# The symmetry number and the even–odd difference of rotational sums

A molecule with two identical nuclei has fewer allowed states than a molecule with two distinguishable nuclei. The symmetry number $\sigma$ is the divisor that corrects the rotational partition function for the missing states. We derive the value $\sigma=2$ from the quantum states of a rotating diatomic molecule, together with a bound on the error made by using it.

The derivation has three parts. Counting the allowed states reduces the problem to the difference between two sums, one over even and one over odd rotational quantum numbers. Poisson summation turns that difference into a series whose first term bounds it. Comparison with the full rotational sum then gives the relative error.

## Premises and notation

1. **Rigid rotor.** The molecule consists of two atoms of mass $m$ at a fixed distance $r$, so its moment of inertia is $I=mr^2/2$. Its rotational states are the spherical harmonics $Y_{JM}$ of the direction of the axis, with $J=0,1,2,\dots$ and $M=-J,\dots,J$. Level $J$ has the energy $\hbar^2J(J+1)/(2I)$ and contains $2J+1$ states.

2. **Identical nuclei.** Each nucleus has spin $s$ and therefore $g=2s+1$ spin states. The energy does not depend on the spin state. By the spin–statistics theorem, exchanging the nuclei multiplies the total wave function by $\eta=(-1)^{2s}$, which is $+1$ for bosons and $-1$ for fermions.

3. **Symmetric electronic and vibrational state.** The electronic state is nondegenerate and of type ${}^1\Sigma_g^+$. The electronic and vibrational factors of the wave function are then unchanged by the exchange. Their energies are taken to be independent of $J$.

4. **Dilute gas in full equilibrium.** The molecules form an ideal gas obeying Boltzmann statistics at temperature $T$. All allowed rotational and nuclear-spin states are in equilibrium with one another, including states of even $J$ with states of odd $J$.

With $k_B$ the Boltzmann constant, define the rotational temperature $\theta_r$ and the dimensionless variable $y$:

$$
\theta_r=\frac{\hbar^2}{2Ik_B}=\frac{\hbar^2}{mr^2k_B},\qquad y=\frac{\theta_r}{T}. \tag{1}
$$

High temperature means small $y$. Energies are measured from the level $J=0$, so a state in level $J$ has the Boltzmann factor $e^{-yJ(J+1)}$. The two partial sums are

$$
q_{\rm even}=\sum_{J=0,2,4,\dots}(2J+1)\,e^{-yJ(J+1)},\qquad
q_{\rm odd}=\sum_{J=1,3,5,\dots}(2J+1)\,e^{-yJ(J+1)}. \tag{2}
$$

Both converge absolutely for every $y>0$, so their terms may be regrouped. We write their sum, their difference and the ratio of these two as

$$
q=q_{\rm even}+q_{\rm odd},\qquad D=q_{\rm even}-q_{\rm odd},\qquad \delta=\frac{D}{q}. \tag{3}
$$

Since both partial sums are positive, $|\delta|<1$.

## Step 1: Count the allowed states

Exchanging the nuclei reverses the direction of the molecular axis. Under this reversal $Y_{JM}$ is multiplied by $(-1)^J$. By premises 2 and 3, the spin factor of the wave function must supply the rest of the required sign $\eta$. It must therefore be multiplied by $\eta$ when $J$ is even and by $-\eta$ when $J$ is odd.

The two nuclei have $g^2$ product spin states $|a\rangle|b\rangle$. The $g$ states with $a=b$ are symmetric under exchange. The others form $g(g-1)/2$ pairs, and each pair gives one symmetric and one antisymmetric combination, $|a\rangle|b\rangle\pm|b\rangle|a\rangle$. In total there are $g(g+1)/2$ symmetric and $g(g-1)/2$ antisymmetric spin states. The numbers of spin states allowed with even and with odd $J$ are thus

$$
w_{\rm even}=\frac{g(g+\eta)}{2},\qquad w_{\rm odd}=\frac{g(g-\eta)}{2}. \tag{4}
$$

The partition function for rotation and nuclear spin together is $Q=w_{\rm even}q_{\rm even}+w_{\rm odd}q_{\rm odd}$. Inserting (4) and collecting the terms in $g^2$ and in $g$ gives

$$
Q=\frac{g^2}{2}\,q+\frac{\eta g}{2}\,D=\frac{g^2q}{2}\left(1+\frac{\eta\,\delta}{g}\right). \tag{5}
$$

If the nuclei were distinguishable, every spin state could accompany every $J$, and the partition function would be $g^2q$. We define the effective symmetry number as the divisor that turns this unrestricted count into the correct one:

$$
\sigma_{\rm eff}=\frac{g^2q}{Q}=\frac{2}{1+\eta\,\delta/g}. \tag{6}
$$

The rule $\sigma=2$ replaces $Q$ by $Q_\sigma=g^2q/2$, and its error is governed by $\delta$. At low temperature, $y\to\infty$, the term $J=0$ dominates both $q$ and $D$. Then $\delta\to1$ and $\sigma_{\rm eff}\to2g/(g+\eta)$, which differs from 2. The task is to find how fast $\delta$ vanishes in the opposite limit, $y\to0$.

## Step 2: Extend the difference to all integers

The difference is a single alternating sum over $J$. Completing the square, $J(J+1)=(J+\tfrac12)^2-\tfrac14$, puts it in the form

$$
D=e^{y/4}\sum_{J=0}^{\infty}(-1)^J(2J+1)\,e^{-y(J+1/2)^2}. \tag{7}
$$

Consider the substitution $J\to-1-J$, which maps $0,1,2,\dots$ onto $-1,-2,-3,\dots$. It changes the sign of $J+\tfrac12$, so the Gaussian is unchanged and $2J+1$ changes sign. The factor $(-1)^J$ also changes sign. The two sign changes cancel, and the summand keeps its value.

The sum over $J\ge0$ is therefore half the sum over all integers. We absorb the half into $2J+1$ and write $(-1)^J=e^{i\pi J}$:

$$
D=e^{y/4}\sum_{J=-\infty}^{\infty}f(J),\qquad
f(x)=e^{i\pi x}\left(x+\tfrac12\right)e^{-y(x+1/2)^2}. \tag{8}
$$

## Step 3: Apply Poisson summation

The Poisson summation formula holds for a smooth function that, with all its derivatives, decays faster than any power of $|x|$. It states that

$$
\sum_{J=-\infty}^{\infty}f(J)=\sum_{n=-\infty}^{\infty}\hat f(n),\qquad
\hat f(n)=\int_{-\infty}^{\infty}f(x)\,e^{2\pi inx}\,dx, \tag{9}
$$

where the second equation fixes our convention for the Fourier transform. The function in (8) meets the conditions for every $y>0$ because of its Gaussian factor.

The two phase factors in the integral combine into $e^{i\omega_nx}$, with $\omega_n=(2n+1)\pi$. The alternating sign has thus shifted the frequencies from the even to the odd multiples of $\pi$, and none of them is zero. Substituting $u=x+\tfrac12$ gives

$$
\hat f(n)=e^{-i\omega_n/2}\int_{-\infty}^{\infty}u\,e^{-yu^2}e^{i\omega_nu}\,du,\qquad
e^{-i\omega_n/2}=-i\,(-1)^n. \tag{10}
$$

To evaluate the integral, start from the Fourier transform of a Gaussian,

$$
\int_{-\infty}^{\infty}e^{-yu^2}e^{i\omega u}\,du=\sqrt{\frac{\pi}{y}}\;e^{-\omega^2/(4y)}.
$$

Differentiation with respect to $\omega$ under the integral sign is allowed because $|u|e^{-yu^2}$ is integrable. It brings down a factor $iu$ on the left and a factor $-\omega/(2y)$ on the right. Dividing by $i$, we obtain

$$
\int_{-\infty}^{\infty}u\,e^{-yu^2}e^{i\omega u}\,du=\frac{i\omega}{2y}\sqrt{\frac{\pi}{y}}\;e^{-\omega^2/(4y)}. \tag{11}
$$

When (11) is inserted in (10), the factors $-i$ and $i$ multiply to 1, and the transform is real:

$$
\hat f(n)=\frac12\left(\frac{\pi}{y}\right)^{3/2}(-1)^n(2n+1)\,e^{-(2n+1)^2\pi^2/(4y)}. \tag{12}
$$

This expression is unchanged under $n\to-1-n$, by the same cancellation of two signs as in Step 2. The sum over all $n$ is twice the sum over $n\ge0$, which removes the factor $\tfrac12$. Equations (8), (9) and (12) give, for every $y>0$,

$$
\boxed{\,q_{\rm even}-q_{\rm odd}=e^{y/4}\left(\frac{\pi}{y}\right)^{3/2}\sum_{n=0}^{\infty}(-1)^n(2n+1)\exp\!\left[-\frac{(2n+1)^2\pi^2}{4y}\right]\,} \tag{13}
$$

In (7) the exponents are proportional to $y$, and in (13) they are proportional to $1/y$. Raising the temperature therefore makes the terms of the new series fall off faster.

## Step 4: Bound the difference by its first term

Call the $n=0$ term of (13)

$$
D_0=e^{y/4}\left(\frac{\pi}{y}\right)^{3/2}e^{-\pi^2/(4y)}. \tag{14}
$$

Because $(2n+3)^2-(2n+1)^2=8(n+1)$, the magnitudes of successive terms are in the ratio

$$
\frac{2n+3}{2n+1}\,e^{-2(n+1)\pi^2/y}\le3\,e^{-2\pi^2/y}.
$$

The right side is less than 1 when $y<y_{\max}=2\pi^2/\ln3$, which is 17.97. In this range the series alternates in sign and its terms decrease in magnitude to zero. By the Leibniz criterion its sum lies between any two consecutive partial sums. The first two give

$$
0<D_0\left(1-3\,e^{-2\pi^2/y}\right)<D<D_0\qquad(y<y_{\max}). \tag{15}
$$

Thus the even sum exceeds the odd sum in this range, and $D/D_0\to1$ as $y\to0$.

Now let $p$ be any positive integer and put $t=1/y$. The ratio $D_0/y^p$ equals $\pi^{3/2}e^{1/(4t)}\,t^{p+3/2}e^{-\pi^2t/4}$. A decaying exponential overcomes any power of $t$ as $t\to\infty$, so

$$
\lim_{y\to0}\frac{D}{y^p}=0\qquad\text{for every }p. \tag{16}
$$

Every coefficient in an expansion of $D$ in powers of $y$ is therefore zero.

## Step 5: Expand the full sum

The full sum $q$ lacks the factor $(-1)^J$. Its summand changes sign under $J\to-1-J$, so the extension used in Step 2 would give zero. We write instead

$$
q=e^{y/4}\sum_{J=0}^{\infty}\varphi\!\left(J+\tfrac12\right),\qquad\varphi(u)=2u\,e^{-yu^2},
$$

and use the midpoint form of the Euler–Maclaurin formula. For a smooth function that decays rapidly together with its derivatives, it reads

$$
\sum_{J=0}^{\infty}\varphi\!\left(J+\tfrac12\right)=\int_0^\infty\varphi\,du-\sum_{k=1}^{K}\frac{B_{2k}(\tfrac12)}{(2k)!}\,\varphi^{(2k-1)}(0)+R_K. \tag{17}
$$

Here $B_{2k}(x)$ are the Bernoulli polynomials. The remainder obeys $|R_K|\le C_K\int_0^\infty|\varphi^{(2(K+1))}|\,du$, with a constant $C_K$ that does not depend on $\varphi$.

The integral of $\varphi$ is $1/y$. The derivatives at the origin follow from the Taylor series $\varphi=2\sum_{j\ge0}(-y)^ju^{2j+1}/j!$:

$$
\varphi^{(2k-1)}(0)=\frac{2\,(2k-1)!}{(k-1)!}\,(-y)^{k-1}.
$$

For the remainder, note that $\varphi$ is $y^{-1/2}$ times a fixed function of $\sqrt y\,u$. Each derivative contributes a factor $y^{1/2}$, and the integration contributes $y^{-1/2}$. The bound on $R_K$ is therefore proportional to $y^K$. Collecting these results,

$$
q=e^{y/4}\left[\frac1y+\sum_{k=1}^{K}b_k\,y^{k-1}+O(y^K)\right],\qquad b_k=\frac{(-1)^kB_{2k}(\tfrac12)}{k!}. \tag{18}
$$

The values $B_2(\tfrac12)=-\tfrac1{12}$, $B_4(\tfrac12)=\tfrac7{240}$ and $B_6(\tfrac12)=-\tfrac{31}{1344}$ give $b_1=\tfrac1{12}$, $b_2=\tfrac7{480}$ and $b_3=\tfrac{31}{8064}$. Multiplying by the Taylor series of $e^{y/4}$ and collecting powers yields the Mulholland series:

$$
q=\frac1y+\frac13+\frac{y}{15}+\frac{4y^2}{315}+O(y^3). \tag{19}
$$

Its first term, $1/y=T/\theta_r$, is the classical value, obtained by replacing the sum over $J$ by an integral from zero to infinity. The series is asymptotic: by (18), the error after a fixed number of terms is of the order of the first omitted power as $y\to0$.

The definitions (3) give $q_{\rm even}=(q+D)/2$ and $q_{\rm odd}=(q-D)/2$. By (16), $D$ fits inside the remainder of (18) however large $K$ is chosen. Hence the two partial sums have the same asymptotic series, half the Mulholland series, to all orders in $y$:

$$
q_{\rm even}\sim q_{\rm odd}\sim\frac12\left(\frac1y+\frac13+\frac{y}{15}+\frac{4y^2}{315}+\cdots\right). \tag{20}
$$

It follows that adding further terms to this series cannot reveal the difference between the two sums. Equation (13) gives that difference.

## Step 6: Bound the error of the symmetry number

An upper bound on $\delta=D/q$ requires a lower bound on $q$. Apply the trapezoidal rule to $\int_0^\infty e^{-yx}\,dx=1/y$ with the unequally spaced nodes $x_J=J(J+1)$. A node with $J\ge1$ receives half the width of its two adjacent intervals as its weight:

$$
\frac{x_{J+1}-x_{J-1}}{2}=\frac{(J+1)(J+2)-(J-1)J}{2}=2J+1.
$$

The node $J=0$ receives $(x_1-x_0)/2=1$, which also equals $2J+1$. The trapezoidal sum is therefore $q$ itself. Since $e^{-yx}$ is strictly convex, each chord lies above the curve, and the sum exceeds the integral:

$$
q>\frac1y\qquad\text{for every }y>0. \tag{21}
$$

Combining (15) and (21) gives $0<\delta<yD_0$. Written out, with the bound named $\delta_b$, this is

$$
\boxed{\,0<\delta<\delta_b=\pi^{3/2}\sqrt{\frac{T}{\theta_r}}\;\exp\!\left(\frac{\theta_r}{4T}-\frac{\pi^2T}{4\theta_r}\right)\,}\qquad(y<y_{\max}). \tag{22}
$$

The ratio $\delta/\delta_b$ equals $(D/D_0)/(yq)$. Both $D/D_0$ and $yq$ tend to 1 as $y\to0$, by (15) and (19), so $\delta_b$ is also the leading behavior of $\delta$ at high temperature. From (5), the relative error of the rule $\sigma=2$ is then

$$
\frac{Q-Q_\sigma}{Q_\sigma}=\frac{\eta\,\delta}{g}\sim\frac{\eta\,\pi^{3/2}}{g}\sqrt{\frac{T}{\theta_r}}\;\exp\!\left(-\frac{\pi^2T}{4\theta_r}\right)\qquad(T/\theta_r\to\infty). \tag{23}
$$

This is the main result under premises 1 to 4. The error is the exponential $\exp[-\pi^2T/(4\theta_r)]$ multiplied by a prefactor that grows as $\sqrt T$. Its sign is set by the nuclear statistics: for $y<y_{\max}$, $\sigma_{\rm eff}$ lies below 2 for bosons and above 2 for fermions.

The bound decreases steadily on heating, because

$$
\frac{d\ln\delta_b}{dy}=-\frac1{2y}+\frac14+\frac{\pi^2}{4y^2}=\frac{(y-1)^2+\pi^2-1}{4y^2}>0.
$$

Consequently, if $\delta_b/g$ meets a chosen tolerance at one temperature in the range of (22), the rule $\sigma=2$ meets that tolerance at every higher temperature.

## Step 7: Chemical potential and populations

For $N$ molecules of an ideal gas with molecular partition function $z$, the chemical potential is $\mu=-k_BT\ln(z/N)$. By premises 1 to 4, $z$ is the product of $Q$ and translational, vibrational and electronic factors that do not involve the nuclear spins. These factors cancel when we subtract the value $\mu_\sigma$ computed with $Q_\sigma$:

$$
\Delta\mu=\mu-\mu_\sigma=-k_BT\ln\!\left(1+\frac{\eta\,\delta}{g}\right). \tag{24}
$$

The fraction of molecules with odd $J$ is $w_{\rm odd}q_{\rm odd}/Q$. Using $q_{\rm odd}=q(1-\delta)/2$ with (4) and (5), we find

$$
x_{\rm odd}=\frac{(g-\eta)(1-\delta)}{2\,(g+\eta\,\delta)}. \tag{25}
$$

As $\delta\to0$, the shift $\Delta\mu$ vanishes and $x_{\rm odd}$ approaches the spin-counting value $w_{\rm odd}/g^2$.

## Numerical illustration: hydrogen from 100 to 300 K

We model the process gas H₂ as a rigid rotor obeying premises 1 to 4, with atomic mass 1.008 amu, nuclear spin $s=\tfrac12$ and an assumed bond length of 0.75 Å. The numbers below belong to this model. Equation (1) gives a rotational temperature of 85.6 K.

Here $g=2$ and $\eta=-1$. Equation (4) gives $w_{\rm even}=1$ for the even levels, called para-hydrogen, and $w_{\rm odd}=3$ for the odd levels, called ortho-hydrogen. The general formulas become

$$
Q=2q\left(1-\frac\delta2\right),\qquad
\sigma_{\rm eff}=\frac{2}{1-\delta/2},\qquad
x_{\rm odd}=\frac{3(1-\delta)}{2(2-\delta)},\qquad
\Delta\mu=-k_BT\ln\!\left(1-\frac\delta2\right).
$$

The first table lists the sums (2), evaluated term by term through $J=21$, beside the four displayed terms of (20). Its last two columns compare their difference with the single Poisson term (14).

| $T$ (K) | $y$ | $q_{\rm even}$ | $q_{\rm odd}$ | Series (20) | $D$, direct | $D_0$ |
|---|---|---|---|---|---|---|
| 100 | 0.856 | 1.0295 | 0.5423 | 0.7843 | 0.4872 | 0.4872 |
| 150 | 0.570 | 1.1633 | 0.9662 | 1.0644 | 0.1971 | 0.1971 |
| 200 | 0.428 | 1.3857 | 1.3165 | 1.3509 | 0.06923 | 0.06923 |
| 250 | 0.342 | 1.6512 | 1.6288 | 1.6399 | 0.02239 | 0.02239 |
| 300 | 0.285 | 1.9335 | 1.9266 | 1.9300 | 0.006862 | 0.006862 |

The last two columns agree, as (15) requires. The bound $3e^{-2\pi^2/y}$ on their relative difference is largest at the lowest temperature, where it is 2.9 × 10⁻¹⁰. At each temperature the series value lies between the even and the odd sum.

The second table gives $\delta$, its bound (22) and the quantities that follow from it.

| $T$ (K) | $\delta$ | $\delta_b$ | $\sigma_{\rm eff}$ | $x_{\rm odd}$ | $\Delta\mu$ (meV) |
|---|---|---|---|---|---|
| 100 | 0.310 | 0.417 | 2.3668 | 0.6124 | 1.45 |
| 150 | 0.0925 | 0.112 | 2.0970 | 0.7136 | 0.612 |
| 200 | 0.0256 | 0.0296 | 2.0260 | 0.7403 | 0.222 |
| 250 | 0.00683 | 0.00766 | 2.0069 | 0.7474 | 0.0737 |
| 300 | 0.00178 | 0.00196 | 2.0018 | 0.7493 | 0.0230 |

Between 100 and 300 K, $\delta$ falls by a factor of 174, while $\sigma_{\rm eff}$ approaches 2 from above and the ortho fraction approaches $\tfrac34$ from below. The prefactor in (22) matters for the size of the effect: at 300 K, $\delta$ is 10.2 times the bare exponential $\exp[-\pi^2T/(4\theta_r)]$.

Dividing by 2 and replacing $q$ by its classical value $T/\theta_r$ are separate approximations. At 100 K, $Q$ lies 15.5 % below $Q_\sigma$, and the classical value lies 25.6 % below $q$. At 300 K the first error has dropped to 0.089 %, whereas the second, which vanishes as a power of $y$, is still 9.2 %.

Finally, choose a relative tolerance of 0.01 for the rule $\sigma=2$. Setting $\delta_b/2$ equal to this tolerance gives $y$ = 0.399, or a temperature of 215 K. At every higher temperature, the partition function of the model hydrogen molecule differs from $Q_\sigma=2q$ by less than that tolerance.

The magnitude of the relative error is plotted against temperature on a logarithmic scale for both approximations, with $\theta_r$ = 85.6 K and $g=2$. The error $\delta/2$ of the rule $\sigma=2$ falls almost exponentially and stays below its bound $\delta_b/2$, which crosses the tolerance of 0.01 at 215 K. The error $1-1/(yq)$ of the classical value of $q$ falls much more slowly and remains above that tolerance over the whole range shown.

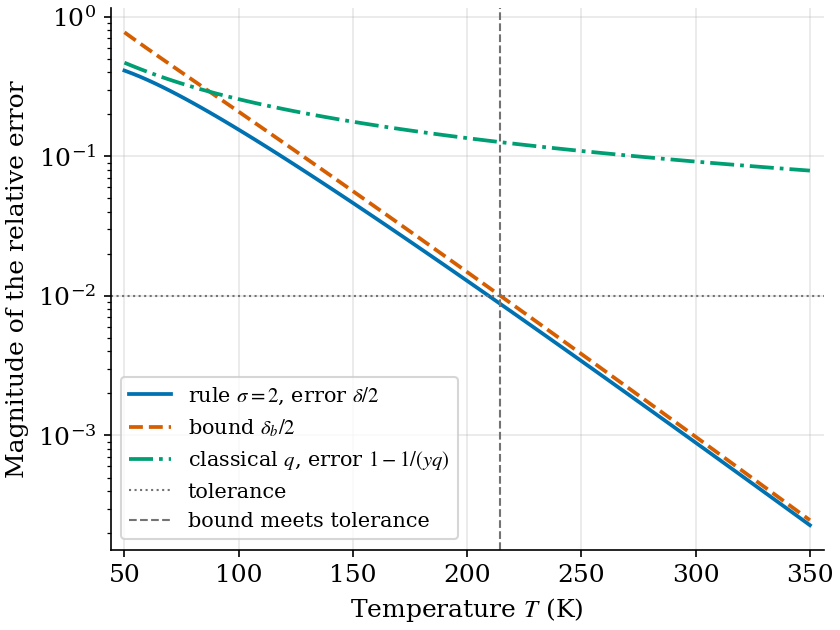

